## Problem 1. The signal after one pulse

**Lecturer:** A nucleus of spin $I\ge 1$ sits in a strong static field along $z$. In the frame rotating at the carrier frequency, with the quadrupolar coupling kept to first order, its Hamiltonian is

$$\frac{H}{\hbar}=\Delta I_z+\frac{\omega_Q}{2}\left[I_z^2-\frac{I(I+1)}{3}\right],\qquad \omega_Q=\frac{3eQV_{zz}}{2I(2I-1)\hbar}.\tag{1}$$

The spin operators are dimensionless, $\Delta$ is the resonance offset, $eQ$ is the nuclear quadrupole moment, and $V_{zz}$ is the second derivative of the electrostatic potential along the static field. We adopt four premises.

- Each nucleus has constant $\Delta$ and $\omega_Q$.
- There is no relaxation and no coupling between spins.
- Pulses are instantaneous. A pulse $\beta_y$ sends the density operator $\rho$ to $R\rho R^\dagger$ with $R=e^{-i\beta I_y}$, and likewise for $x$.
- The initial state is the Zeeman equilibrium at high temperature. Dropping the identity part and a constant factor, we write it as $\rho=I_z$.

Find the signal $S\propto\mathrm{Tr}(\rho I_+)$ at a time $\tau$ after a $(\pi/2)_x$ pulse, normalised to 1 at $\tau=0$.

**Solution.**

**Student:** I label the transition between $m$ and $m-1$ by $k=m-\tfrac12$, which runs in unit steps from $-(I-\tfrac12)$ to $I-\tfrac12$. Since $m^2-(m-1)^2=2k$, its frequency is $\Delta+k\omega_Q$. With real, positive matrix elements of $I_+$, I define

$$c_k=\langle m|I_+|m-1\rangle=\sqrt{(I+\tfrac12)^2-k^2},\qquad N=\sum_k c_k^2=\tfrac23 I(I+1)(2I+1).$$

The pulse turns $I_z$ into $-I_y=(I_--I_+)/2i$. After the delay the nonzero elements are

$$\rho_{m-1,m}=\frac{c_k}{2i}\,e^{i(\Delta+k\omega_Q)\tau},\qquad \rho_{m,m-1}=-\frac{c_k}{2i}\,e^{-i(\Delta+k\omega_Q)\tau}.\tag{2}$$

The trace with $I_+$ picks out the first kind, so

$$S=\frac{2i}{N}\sum_k c_k\,\rho_{m-1,m}=\frac1N\sum_k c_k^2\,e^{i(\Delta+k\omega_Q)\tau}.$$

But this is a finite sum of undamped oscillations. What is there to refocus?

**Lecturer:** The average over a sample in which $\omega_Q$ varies from nucleus to nucleus. Define

$$g(u)=\langle\cos\omega_Q u\rangle .$$

For $\Delta=0$ the terms $k$ and $-k$ combine to give $\langle S\rangle=N^{-1}\sum_k c_k^2\,g(k\tau)$. We have $g(0)=1$, and if $\omega_Q$ has a probability density, the Riemann–Lebesgue lemma gives $g(u)\to0$ for $|u|\to\infty$. Each term with $k\ne0$ therefore decays in the average, although every nucleus keeps its coherence. We shall call a term an echo if the argument of its $g$ passes through zero at some time after a second pulse.

## Problem 2. The second pulse

**Lecturer:** Apply $\beta_y$ at the end of the delay, and count the time $t$ from this second pulse. Find $S(t)$ for the sequence $(\pi/2)_x-\tau-\beta_y-t$ and any $I$.

**Solution.**

**Student:** The pulse is described by the real Wigner matrix $d_{ab}(\beta)=\langle a|e^{-i\beta I_y}|b\rangle$. With $m'$ labelling the detected transition and $k'=m'-\tfrac12$, the element I need just after the pulse is

$$\rho'_{m'-1,m'}=\sum_{a,b}d_{m'-1,a}\,\rho_{ab}\,d_{m',b}.$$

The pulse also fills elements further from the diagonal. Why may I drop them?

**Lecturer:** Call $a-b$ the coherence order of $\rho_{ab}$. The Hamiltonian (1) is diagonal, so free evolution multiplies each element by a phase and leaves its order unchanged. The trace with $I_+$ reads order $-1$, and with no third pulse the other orders cannot reach it. Before the second pulse, (2) contains the single-quantum orders $-1$ and $+1$ and nothing else. That leaves two routes, one preserving the order and one reversing it, with the coefficients

$$P_{k'k}=d_{m',m}\,d_{m'-1,m-1},\qquad M_{k'k}=d_{m',m-1}\,d_{m'-1,m}.$$

**Student:** Then I insert (2), let the detected element evolve for a time $t$, and obtain

$$S(t)=\frac1N\sum_{k',k}c_{k'}c_k\,e^{i(\Delta+k'\omega_Q)t}\left[P_{k'k}\,e^{i(\Delta+k\omega_Q)\tau}-M_{k'k}\,e^{-i(\Delta+k\omega_Q)\tau}\right].\tag{3}$$

**Lecturer:** Now set $\Delta=0$ until Problem 5, and rename $k\to-k$ in the $P$ term, using $c_{-k}=c_k$. Both routes then carry the phase $\omega_Q(k't-k\tau)$, and their joint weight is

$$A_{k'k}=\frac{c_{k'}c_k}{N}\left(P_{k',-k}-M_{k'k}\right).\tag{4}$$

The Wigner matrix obeys $d_{ab}=(-1)^{a-b}d_{ba}=(-1)^{a-b}d_{-a,-b}$. In $P$ the two factors have equal index differences, and in $M$ these differ by 2, so the signs cancel in both products. Hence $P$ and $M$ are each unchanged when $k$ and $k'$ are exchanged or when both change sign, and

$$A_{k'k}=A_{kk'}=A_{-k',-k}.$$

The last equality pairs the exponentials into cosines, so the sample average is

$$\langle S(t)\rangle=\sum_{k',k}A_{k'k}\;g(k't-k\tau).\tag{5}$$

## Problem 3. The solid echo of spin 1

**Lecturer:** Evaluate the signal for $I=1$, and find the time and height of the echo.

**Solution.**

**Student:** Here $k=\pm\tfrac12$, $c_k^2=2$ and $N=4$. Because $I_y^3=I_y$, the rotation is $1-iI_y\sin\beta+I_y^2(\cos\beta-1)$. With rows and columns in the order $1,0,-1$,

$$d=\begin{pmatrix}\frac{1+\cos\beta}{2}&-\frac{\sin\beta}{\sqrt2}&\frac{1-\cos\beta}{2}\\ \frac{\sin\beta}{\sqrt2}&\cos\beta&-\frac{\sin\beta}{\sqrt2}\\ \frac{1-\cos\beta}{2}&\frac{\sin\beta}{\sqrt2}&\frac{1+\cos\beta}{2}\end{pmatrix}.$$

I read off

$$P_{1/2,-1/2}=\tfrac12\sin^2\beta,\qquad M_{1/2,1/2}=-\tfrac12\sin^2\beta,$$

$$P_{1/2,1/2}=\tfrac12\cos\beta\,(1+\cos\beta),\qquad M_{1/2,-1/2}=\tfrac12\cos\beta\,(1-\cos\beta).$$

Equation (4) gives $A_{1/2,1/2}=\tfrac12\sin^2\beta$ and $A_{1/2,-1/2}=\tfrac12\cos^2\beta$. Each occurs twice in the sum, so

$$S(t)=\sin^2\beta\,\cos\frac{\omega_Q(t-\tau)}{2}+\cos^2\beta\,\cos\frac{\omega_Q(t+\tau)}{2}.\tag{6}$$

**Lecturer:** The first term is the quadrupolar echo, or solid echo. At $t=\tau$ it equals $\sin^2\beta$ whatever the value of $\omega_Q$. The second term continues the decay that began at the first pulse. For $\beta=\pi/2$ it is absent, and the whole initial signal returns.

**Student:** A $\pi$ pulse reverses $I_z$ and so refocuses an offset. Yet (6) has no echo at $\beta=\pi$. Haven't we lost a sign?

**Lecturer:** Reversing $I_z$ leaves $I_z^2$ unchanged. The $\pi_y$ pulse thus commutes with the quadrupolar term, and we may move it to the start of the delay. There it acts on $-I_y$, which it also leaves unchanged. At $\Delta=0$ it has no effect on the signal, for any spin.

**Student:** Then does the phase of the pulse matter? Why not use $\beta_x$?

**Lecturer:** Write $e^{-i\beta I_x}=e^{i\pi I_z/2}e^{-i\beta I_y}e^{-i\pi I_z/2}$, whose elements are $i^{a-b}d_{ab}$. The added phases cancel in $P$ and multiply $M$ by $-1$. The weights now contain $P_{k',-k}+M_{k'k}$, which for spin 1 vanishes at $k=k'$. What remains is $S=\cos\beta\,\cos[\omega_Q(t+\tau)/2]$, with no echo. The two routes add for a $y$ pulse and cancel for an $x$ pulse.

## Problem 4. The Solomon echo times

**Lecturer:** Return to $\beta_y$ and take a half-integer spin, so that $k$ is an integer. Find all echo times, and list them for $I=\tfrac52$.

**Solution.**

**Student:** I sort the terms of (5) by the behaviour of the argument $k't-k\tau$ for $t>0$.

- For $k'=0$, detection on the central transition, the term is independent of $t$. The one with $k=0$ is a baseline $A_{00}$, and the others carry a factor $g(k\tau)$.
- For $k=0$ and $k'\ne0$, the term is a decay $g(k't)$ that starts at the second pulse.
- For $kk'<0$, the magnitude of the argument grows from $|k|\tau$.
- For $kk'>0$, the argument passes through zero, and there is an echo.

The last class gives the Solomon echo times

$$t=r\tau,\qquad r=\frac{|k|}{|k'|}=\frac{|m-\tfrac12|}{|m'-\tfrac12|},\qquad m,m'\ne\tfrac12.\tag{7}$$

But the spins dephased for a time $\tau$. How can they rephase in less?

**Lecturer:** The pulse moves coherence from one transition to another. A phase gathered at the rate $|k|\omega_Q$ is unwound at the rate $|k'|\omega_Q$, so doubling the rate halves the time. The unknown $\omega_Q$ multiplies both phases and drops out of the condition, which is why all nuclei rephase together. The absolute values in (7) cover both routes: $M$ refocuses between transitions with the same sign of $k$, and $P$ between transitions with opposite signs.

**Student:** Several pairs can share one ratio, so I define the height of an echo as

$$E_r=2\sum_{\substack{k,k'>0\\ k/k'=r}}A_{k'k}.\tag{8}$$

The factor 2 counts the pairs with both labels negative. Each pair contributes the shape $g\big(k'(t-r\tau)\big)$, whose width is proportional to $1/k'$. The symmetry of $A$ gives $E_r=E_{1/r}$.

For $I=\tfrac52$ the positive labels are 1 and 2. The transfer $k=1\to k'=2$ gives an echo at $\tau/2$, the transfers $1\to1$ and $2\to2$ give one at $\tau$, and $2\to1$ gives one at $2\tau$. Still, a timing condition does not establish a nonzero height. Couldn't the weights vanish?

**Lecturer:** We settle that with Wigner's formula. With $p=\cos(\beta/2)$ and $q=\sin(\beta/2)$,

$$d_{ab}=\sqrt{\frac{(I+a)!\,(I-a)!}{(I+b)!\,(I-b)!}}\sum_n(-1)^{a-b+n}\binom{I+b}{n}\binom{I-b}{I-a-n}p^{2I+b-a-2n}q^{a-b+2n},\tag{9}$$

where $n$ runs over the integers for which both binomial coefficients are nonzero. For $I=\tfrac52$ we have $c_1^2=8$, $c_2^2=5$ and $N=35$. At $\beta=\pi/2$, equations (4), (8) and (9) give $E_{1/2}=E_2=$ 0.214 and $E_1=$ 0.146. All three echoes are present, and at this angle the outer two are higher than the one at $\tau$.

## Problem 5. A spread of offsets

**Student:** We have set $\Delta=0$ since Problem 2. Do the echoes survive if the offset varies across the sample too?

**Lecturer:** Make that the next problem. Let $\Delta$ have a probability density that is symmetric about zero and independent of $\omega_Q$, and define $h(u)=\langle\cos\Delta u\rangle$. Find the averaged signal and simplify it for $\beta=\pi/2$.

**Solution.**

**Student:** In (3) the $P$ route carries $e^{i\Delta(t+\tau)}$ and the $M$ route carries $e^{i\Delta(t-\tau)}$. Independence lets me average over $\Delta$ and $\omega_Q$ separately:

$$\langle S(t)\rangle=\sum_{k',k}\frac{c_{k'}c_k}{N}\left[P_{k',-k}\,h(t+\tau)-M_{k'k}\,h(t-\tau)\right]g(k't-k\tau).$$

The two routes no longer share a factor. Must I track them separately?

**Lecturer:** At $\beta=\pi/2$ they have equal weights. The identity $d_{ab}(\pi-\beta)=(-1)^{I+a}d_{a,-b}(\beta)$ lets us reverse the column index of both factors in $P_{k',-k}$. Their row indices differ by one, so the two signs multiply to $-1$, and $P_{k',-k}=-M_{k'k}$. Each route supplies half of $A_{k'k}$, and the whole of (5) is multiplied by

$$f(t)=\tfrac12\left[h(t+\tau)+h(t-\tau)\right].\tag{10}$$

**Student:** If I stretch the offset distribution without limit, $h(u)$ tends to zero for each $u\ne0$. The echo at $\tau$ then keeps half its height, and the echoes with $r\ne1$ disappear.

**Lecturer:** Yes. The offset phase builds up at the same rate on all transitions, so the $M$ route refocuses it at $t=\tau$, whereas the quadrupolar phase refocuses at $t=r\tau$.

## Problem 6. The echoes of spin 7/2

**Lecturer:** For $I=\tfrac72$ and $\Delta=0$, list the echo times. Find the height of the earliest and latest echoes as a function of $\beta$, and the angle between $0$ and $\pi$ that maximises its magnitude.

**Solution.**

**Student:** The positive labels are 1, 2 and 3. Their nine ordered pairs give seven distinct times,

$$t=\frac{\tau}{3},\ \frac{\tau}{2},\ \frac{2\tau}{3},\ \tau,\ \frac{3\tau}{2},\ 2\tau,\ 3\tau .$$

The coefficients are $c_0^2=16$, $c_1^2=15$, $c_2^2=12$ and $c_3^2=7$, with $N=84$. The outermost echoes have the height $E_{1/3}=E_3=2A_{31}$. For this I need $P_{3,-1}=d_{7/2,-1/2}\,d_{5/2,-3/2}$ and $M_{31}=d_{7/2,1/2}\,d_{5/2,3/2}$. Equation (9) gives

$$d_{7/2,-1/2}=\sqrt{35}\,p^3q^4,\qquad d_{5/2,-3/2}=\tfrac{\sqrt3}{2}\,pq^4(7\cos\beta+3),$$

$$d_{7/2,1/2}=-\sqrt{35}\,p^4q^3,\qquad d_{5/2,3/2}=-\tfrac{\sqrt3}{2}\,p^4q\,(7\cos\beta-3).$$

Therefore

$$P_{3,-1}-M_{31}=\tfrac{\sqrt{105}}{2}\,p^4q^4\left[q^4(7\cos\beta+3)-p^4(7\cos\beta-3)\right].$$

Since $p^4-q^4=\cos\beta$ and $p^4+q^4=\tfrac12(1+\cos^2\beta)$, the bracket is $\tfrac12(3-11\cos^2\beta)$. With $2pq=\sin\beta$ and $c_3c_1=\sqrt{105}$,

$$E_{1/3}=E_3=\frac{5}{128}\,\sin^4\beta\,\left(3-11\cos^2\beta\right).\tag{11}$$

This is negative for small $\beta$. What does a negative height mean?

**Lecturer:** Our signal is measured relative to the magnetisation along $-y$ just after the first pulse, so a negative echo forms along $+y$. The height (11) changes sign at $\cos^2\beta=\tfrac3{11}$, first at $\beta=$ 58.5°. At that angle the timing condition holds, but the two routes cancel.

For the extremes put $v=\cos^2\beta$. The derivative of $(1-v)^2(3-11v)$ is $(1-v)(33v-17)$, so the height falls from 0.117 at $v=0$ to a minimum of −0.0245 at $v=\tfrac{17}{33}$, and then rises to zero at $v=1$. Its magnitude is largest at $\beta=\pi/2$.

The pulse angle $\beta$ also sets the heights of the other echoes, which follow from (4), (8) and (9) and are plotted together with (11) for $I=\tfrac72$ and $\Delta=0$. Because $E_r=E_{1/r}$, four curves describe all seven echoes, and each is symmetric about $\beta=\pi/2$ and vanishes at $0$ and $\pi$. At small angles only the echo at $\tau$ is positive, whereas at $\pi/2$ all seven are, the outermost pair having changed sign at the marked angle of 58.5°.

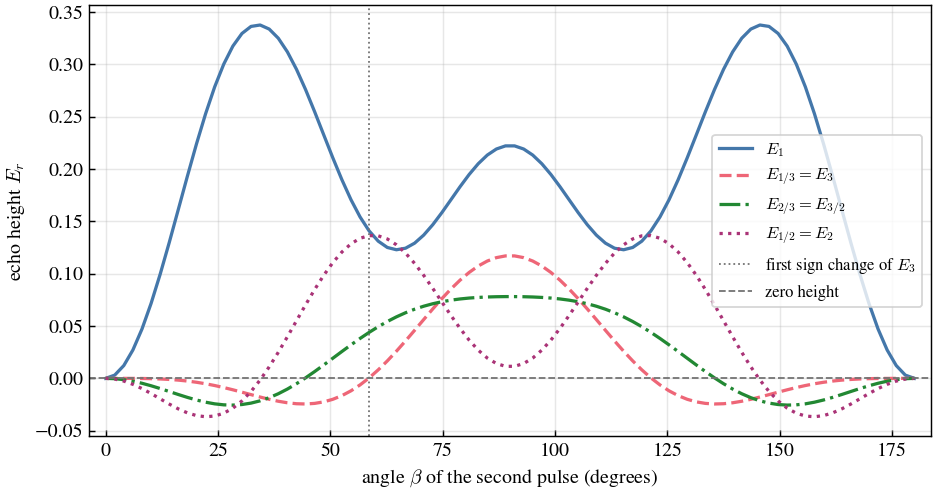

## Problem 7. Vanadium or cobalt in a model oxide

**Lecturer:** Take $^{51}$V or $^{59}$Co, both with $I=\tfrac72$, in a model of a disordered memory oxide that obeys the premises of Problem 1. Let $\omega_Q$ be Gaussian with zero mean and an assumed standard deviation $\sigma_Q$, where $\sigma_Q/2\pi=$ 50 kHz. The pulse spacing is $\tau=$ 60 µs. Find the times, widths and heights of the echoes for $\beta=\pi/6$ and $\beta=\pi/2$ at $\Delta=0$.

Then, for $\beta=\pi/2$, add an independent Gaussian offset with zero mean and an assumed standard deviation $\sigma_\Delta$, where $\sigma_\Delta/2\pi=$ 2 kHz. The results describe this model.

**Solution.**

**Student:** The Gaussian averages are $g(u)=e^{-\sigma_Q^2u^2/2}$ and $h(u)=e^{-\sigma_\Delta^2u^2/2}$. Each pair thus gives a Gaussian echo in $t$ with standard deviation $1/(k'\sigma_Q)$, which I take as its width. But the first three echoes are just $\tau/6$ apart. How do I know that the signal at $r\tau$ measures one echo?

**Lecturer:** At $t=r\tau$ the argument of each $g$ is $(k'r-k)\tau$. The denominator of $r$ is at most 3, so this argument is either zero or at least $\tau/3$ in magnitude. There are $7^2$ terms, and $|d_{ab}|\le1$ gives $|A_{k'k}|\le2c_0^2/N<1$. Hence, at $\Delta=0$,

$$\left|\langle S(r\tau)\rangle-A_{00}-E_r\right|<7^2\,e^{-\sigma_Q^2\tau^2/18}.$$

For our parameters the bound is 1.3 × 10⁻⁷. Within it, each echo stands alone on the baseline $A_{00}$, which is 0.0707 for $\beta=\pi/6$ and 0.0268 for $\beta=\pi/2$.

**Student:** Then (4), (8) and (9) give the heights, as fractions of the initial signal. The last column includes the offset factor (10), which also multiplies the baseline.

| $r$ | $k\to k'$ | $t$ (µs) | Width (µs) | $E_r(\pi/6)$ | $E_r(\pi/2)$ | $E_r(\pi/2)\,f(r\tau)$ |
|---|---|---|---|---|---|---|
| 1/3 | 1 → 3 | 20 | 1.06 | -0.0128 | 0.1172 | 0.0870 |
| 1/2 | 1 → 2 | 30 | 1.59 | -0.0228 | 0.0112 | 0.0081 |
| 2/3 | 2 → 3 | 40 | 1.06 | -0.0251 | 0.0781 | 0.0556 |
| 1 | 1 → 1, 2 → 2, 3 → 3 | 60 | 3.18, 1.59, 1.06 | 0.3278 | 0.2225 | 0.1469 |
| 3/2 | 3 → 2 | 90 | 1.59 | -0.0251 | 0.0781 | 0.0430 |
| 2 | 2 → 1 | 120 | 3.18 | -0.0228 | 0.0112 | 0.0046 |
| 3 | 3 → 1 | 180 | 3.18 | -0.0128 | 0.1172 | 0.0194 |

At $\pi/2$ all seven echoes are positive. At $\pi/6$ the six with $r\ne1$ are inverted, and the one at $\tau$ is higher than it is at $\pi/2$, so the $\sin^2\beta$ law of spin 1 does not carry over. But nothing here distinguishes vanadium from cobalt. Where does the nucleus enter?

**Lecturer:** The times follow from $I$ and $\tau$, and the heights $E_r$ from $I$ and $\beta$, so the two nuclei share them. The quadrupole moment and the spread of field gradients enter through $\sigma_Q$, which sets the widths. The offsets enter through $f$. Without them, the echo at $3\tau$ is as high as the echo at $\tau/3$ and three times as wide. With the assumed offset spread, its height is 0.223 times that of the echo at $\tau/3$.